# Lower bound on shot noise at a given filament conductance

The conducting filament of a resistive memory cell is treated as a two-terminal scatterer of non-interacting electrons between contacts L and R. Scattering is elastic and phase-coherent. The filament has a finite number $N$ of spin-degenerate eigenchannels with transmissions $\tau_n$, where $0\le\tau_n\le1$, and the $\tau_n$ do not depend on energy. A channel is called open if $\tau_n=1$, closed if $\tau_n=0$ and partial otherwise.

The conductance quantum is $G_0=2e^2/h$ with $e>0$, and the conductance is $G=gG_0$ with $g>0$. The integer part of $g$ is $m=\lfloor g\rfloor$ and its fractional part is $f=g-m$, so $0\le f<1$. The bias $V>0$ sets $\mu_L-\mu_R=eV$, and $I>0$ is the magnitude of the mean current. The noise $S$ is the one-sided spectral density of the current at zero frequency. The Fano factor $F$ is the value of $S/(2eI)$ at zero temperature.

## Problem 1. Noise in terms of transmissions

The Landauer formula and the scattering formula for the noise read

$$I=\frac{2e}{h}\sum_n\tau_n\int(f_L-f_R)\,dE,$$

$$S=2G_0\sum_n\int\Big\{\tau_n\big[f_L(1-f_L)+f_R(1-f_R)\big]+\tau_n(1-\tau_n)(f_L-f_R)^2\Big\}dE,$$

where $f_L$ and $f_R$ are the Fermi functions of the contacts at the common temperature $T$. Evaluate both, and find $F$.

**Solution.** The difference of two Fermi functions integrates to the difference of their chemical potentials, $\int(f_L-f_R)\,dE=eV$. Therefore

$$I=G_0V\sum_n\tau_n,\qquad g=\sum_n\tau_n .$$

For either contact, $f(1-f)=-k_BT\,df/dE$ when $f$ denotes its Fermi function, so each equilibrium term integrates to $k_BT$.

For the remaining term, expand the square as

$$(f_L-f_R)^2=f_L(1-f_R)+f_R(1-f_L)-f_L(1-f_L)-f_R(1-f_R).$$

Let $u=eV/k_BT$. The ratio $f/(1-f)$ of a Fermi function is $e^{-(E-\mu)/k_BT}$, which gives $f_R(1-f_L)=e^{-u}f_L(1-f_R)$. Subtracting the two products gives $f_L-f_R=(1-e^{-u})f_L(1-f_R)$. Hence

$$\int\big[f_L(1-f_R)+f_R(1-f_L)\big]dE=eV\,\frac{1+e^{-u}}{1-e^{-u}}=eV\coth\frac u2 .$$

With the abbreviations

$$K=\sum_n\tau_n(1-\tau_n),\qquad W=\int(f_L-f_R)^2dE=eV\coth\frac{eV}{2k_BT}-2k_BT,$$

the noise becomes

$$S=4k_BT\,gG_0+2G_0KW .$$

As $T\to0$ at fixed $V$, the first term vanishes and $W\to eV$. Then $S\to2eVG_0K$, and division by $2eI=2egG_0V$ yields

$$F=\frac Kg=\frac{\sum_n\tau_n(1-\tau_n)}{\sum_n\tau_n}.$$

The minimum of $F$ at fixed $g$ is thus the minimum of $K$ at fixed $g$.

## Problem 2. What the conductance alone permits

Express $F$ through $Q=\sum_n\tau_n^2$. Find the largest $F$ that $N$ channels permit at fixed $g$, and show that $F=0$ requires an integer $g$.

**Solution.** Since $K=\sum_n\tau_n-\sum_n\tau_n^2=g-Q$,

$$F=1-\frac Qg .$$

Small noise therefore means large $Q$, that is, a transmission concentrated in few channels.

The Cauchy–Schwarz inequality gives $g^2=(\sum_n1\cdot\tau_n)^2\le NQ$, so

$$F\le1-\frac gN,$$

with equality when all $N$ transmissions equal $g/N$.

At the other end, every term $\tau_n(1-\tau_n)$ is non-negative. The sum $K$ vanishes when each term does, which requires every channel to be open or closed. The conductance number $g$ then counts the open channels and is an integer. For non-integer $g$ at least one channel is partial and $F>0$. The next two problems find how far $F$ can fall.

## Problem 3. Moving transmission between two channels

Two partial channels have transmissions $a\ge b$. Move an amount $\delta$ from the second to the first, with $0<\delta\le\min(1-a,\,b)$. Find the change of $K$, and describe the pair after the largest permitted move.

**Solution.** The new transmissions $a+\delta$ and $b-\delta$ lie between 0 and 1, and their sum is unchanged. The change of $K$ comes from the squares alone:

$$\Delta K=a^2+b^2-(a+\delta)^2-(b-\delta)^2=-2\delta(a-b+\delta).$$

Both factors $\delta$ and $a-b+\delta$ are positive, so $\Delta K<0$: the move lowers the noise and leaves the conductance as it was.

The largest move has two cases.

- If $a+b\le1$, then $\delta=b$. The pair becomes $(a+b,\,0)$ and $\Delta K=-2ab$.
- If $a+b>1$, then $\delta=1-a$. The pair becomes $(1,\,a+b-1)$ and $\Delta K=-2(1-a)(1-b)$.

In both cases at least one of the two channels ceases to be partial. No channel that was open or closed before is touched.

## Problem 4. The bound and its equality case

Prove that

$$F\ge\frac{f(1-f)}{g},$$

and find all sets of transmissions that reach equality. Follow the proof through for four channels with transmissions 0.9, 0.7, 0.5 and 0.2.

**Solution.** As long as two or more channels are partial, apply the largest move of Problem 3 to two of them. Each move reduces the number of partial channels by at least one. With $N$ channels the procedure therefore ends after at most $N-1$ moves, and at most one partial channel is left.

Let the final state have $p$ open channels and a remaining transmission $s$ with $0\le s<1$, where $s=0$ means that no partial channel is left. The sum is conserved, so $g=p+s$. Since $p$ is an integer and $0\le s<1$, this decomposition is unique: $p=m$ and $s=f$. The final value of $K$ is $f(1-f)$. No move raised $K$, so the initial value obeys

$$K\ge f(1-f),$$

and division by $g$ gives the bound.

For equality, suppose first that the initial state has two or more partial channels. At least one move is then made, it lowers $K$ strictly, and the inequality is strict. If instead the initial state has at most one partial channel, it already has the final form and $K=f(1-f)$. Equality thus holds if and only if

- for non-integer $g$, $m$ channels are open, one has transmission $f$, and the rest are closed;
- for integer $g$, $g$ channels are open and the rest are closed.

For the four channels, $g=$ 2.3. The moves run as follows.

| Stage | Transmissions | $K$ |
|---|---|---|
| start | 0.9, 0.7, 0.5, 0.2 | 0.71 |
| after move 1 | 1, 0.6, 0.5, 0.2 | 0.65 |
| after move 2 | 1, 1, 0.1, 0.2 | 0.25 |
| after move 3 | 1, 1, 0.3, 0 | 0.21 |

The last entry is $f(1-f)$ with $f=$ 0.3. The Fano factor falls from 0.309 to 0.0913 at constant conductance.

## Problem 5. The bound as a function of conductance

Let $B(g)=f(1-f)/g$. Find its maximum on each interval $m\le g\le m+1$ with $m\ge1$, and its form for $0<g\le1$.

**Solution.** On the interval, insert $f=g-m$:

$$B(g)=\frac{(g-m)(m+1-g)}g=2m+1-g-\frac{m(m+1)}g .$$

At the upper end this expression vanishes, in agreement with $f=0$ there. Its derivatives are

$$B'(g)=\frac{m(m+1)}{g^2}-1,\qquad B''(g)=-\frac{2m(m+1)}{g^3}.$$

For $m\ge1$ the second derivative is negative, and the maximum lies at the geometric mean of the two integers:

$$g_m=\sqrt{m(m+1)},\qquad B(g_m)=\big(\sqrt{m+1}-\sqrt m\big)^2=\frac1{\big(\sqrt{m+1}+\sqrt m\big)^2}.$$

The last form shows that the maxima decrease as $m$ grows. The first two are 0.172 at $g=$ 1.41 and 0.101 at $g=$ 2.45.

For $m=0$ the term in $1/g$ is absent, and

$$B(g)=1-g\qquad(0<g\le1).$$

A filament that conducts less than one quantum thus has a minimum Fano factor that rises linearly as the conductance falls. The minimum belongs to a single channel of transmission $g$.

## Problem 6. The role of spin degeneracy

Drop the premise of spin degeneracy and keep all others. Each spin-resolved eigenchannel $j$ now has its own transmission $\tau_j$ and contributes $(e^2/h)\tau_j$ to the conductance. Find the new bound, and its distance from $B(g)$.

**Solution.** From $G=(e^2/h)\sum_j\tau_j=gG_0$ it follows that $\sum_j\tau_j=2g$. In the noise formula the prefactor $2G_0$ is replaced by $2e^2/h$ and the sum runs over $j$. At zero temperature the prefactors cancel again in

$$F=\frac{\sum_j\tau_j(1-\tau_j)}{\sum_j\tau_j}.$$

The argument of Problem 4 used only transmissions between 0 and 1 with a fixed sum. It applies with $g$ replaced by $2g$:

$$F\ge B_s(g)=\frac{f_s(1-f_s)}{2g},\qquad f_s=2g-\lfloor2g\rfloor .$$

To compare the bounds, express $f_s$ through $f$.

- For $f<\tfrac12$, $f_s=2f$ and $B_s=f(1-2f)/g$. Hence $B-B_s=f^2/g$.
- For $f\ge\tfrac12$, $f_s=2f-1$ and $B_s=(2f-1)(1-f)/g$. Hence $B-B_s=(1-f)^2/g$.

Both cases are contained in

$$B(g)-B_s(g)=\frac{[\min(f,\,1-f)]^2}{g}.$$

The difference is positive for every non-integer $g$. A Fano factor with $B_s\le F<B$ is therefore incompatible with spin-degenerate channels, but compatible with spin-resolved ones. Under the remaining premises, such a value proves that the degeneracy is lifted.

Dropping the premise of spin degeneracy lowers the bound from $B(g)$ to $B_s(g)$, and both are plotted here against the conductance number $g$. The two curves meet at zero for every integer $g$, but only $B_s$ also vanishes at the half-integers. The gap between them contains the Fano factors that prove a lifted degeneracy.

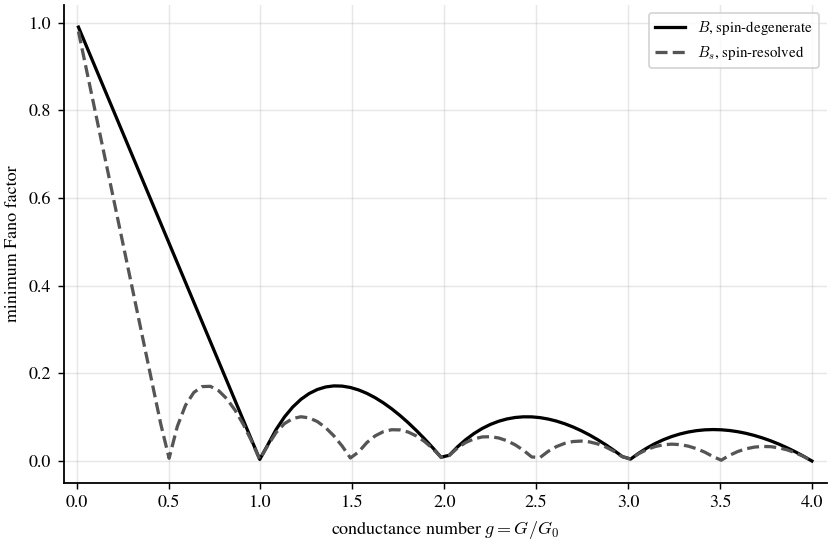

## Problem 7. From conductance and noise back to the channels

Return to spin-degenerate channels. Both $g$ and $F$ are known, with $g\le1$ and $F<1$. Bound the number of channels and the largest transmission $\tau_{\max}$. Then find the transmissions if two channels carry the current.

**Solution.** Problem 2 gives $Q=g(1-F)$ and $F\le1-g/N$. The second relation, solved for $N$, reads

$$N\ge\frac g{1-F}.$$

Each $\tau_n^2$ is at most $\tau_{\max}\tau_n$, so $Q\le\tau_{\max}g$. Conversely, $\tau_{\max}^2$ is one of the non-negative terms of $Q$, so $\tau_{\max}^2\le Q$. Together,

$$1-F\le\tau_{\max}\le\sqrt{g(1-F)} .$$

At the lower bound $F=1-g$ both limits equal $g$, which is again the single channel of Problem 5.

For two channels, $\tau_1+\tau_2=g$ and $\tau_1^2+\tau_2^2=Q$. Then $(\tau_1-\tau_2)^2=2Q-g^2$, and

$$\tau_{1,2}=\frac{g\pm\sqrt{2Q-g^2}}2 .$$

The root is real for $F\le1-g/2$, and $\tau_2\ge0$ holds for $F\ge1-g$. These are the upper bound of Problem 2 for $N=2$ and the lower bound of Problem 4.

## Problem 8. A filament in an HfO₂ cell

A model filament in an HfO₂ memory cell has $g=$ 0.6. It obeys the premises stated at the outset, including spin degeneracy. The cell is held at 4 K and biased at 10 mV.

1. Find the minimum Fano factor and the channels that reach it.
2. Find the minimum noise $S$ at the stated temperature and bias.
3. A made-up noise reading is $S=$ 8.0 × 10⁻²⁶ A²/Hz. What does it say about the channels?

**Solution.** *Part 1.* Here $m=0$ and $f=g$, so

$$F\ge\frac{g(1-g)}g=1-g .$$

The minimum Fano factor is 0.40. It is reached by one channel of transmission 0.6, with all others closed. Dividing the same conductance equally among more channels gives $F=1-g/N$:

| Equal channels | Transmission of each | $F$ |
|---|---|---|
| 1 | 0.60 | 0.40 |
| 2 | 0.30 | 0.70 |
| 3 | 0.20 | 0.80 |

Without spin degeneracy the bound would be $B_s=$ 0.133. A Fano factor between 0.133 and 0.40 would thus contradict the premise of spin-degenerate channels.

*Part 2.* The filament resistance is $1/(gG_0)=$ 2.15 × 10⁴ Ω, and the current is 465 nA. In the formula of Problem 1,

$$S=4k_BT\,gG_0+2G_0KW,$$

$W$ is the integral of a square and hence positive at non-zero bias. At fixed $g$, $T$ and $V$ the noise is therefore smallest when $K$ is smallest, and the channel that minimises $F$ also minimises $S$:

$$S_{\min}=4k_BT\,gG_0+2G_0\,g(1-g)\left(eV\coth\frac{eV}{2k_BT}-2k_BT\right).$$

The first term is 1.03 × 10⁻²⁶ A²/Hz and the second is 5.55 × 10⁻²⁶ A²/Hz. Their sum is $S_{\min}=$ 6.57 × 10⁻²⁶ A²/Hz.

*Part 3.* The reading lies above $S_{\min}$, so it is compatible with spin-degenerate channels. Solving the noise formula for $K$ gives

$$F=\frac Kg=\frac{S-4k_BT\,gG_0}{2gG_0W},$$

with the value $F=$ 0.503. Since this exceeds $1-g$, a single channel is ruled out. The limits of Problem 7 place the largest transmission between 0.497 and 0.546. If two channels carry the current, their transmissions are 0.543 and 0.0567.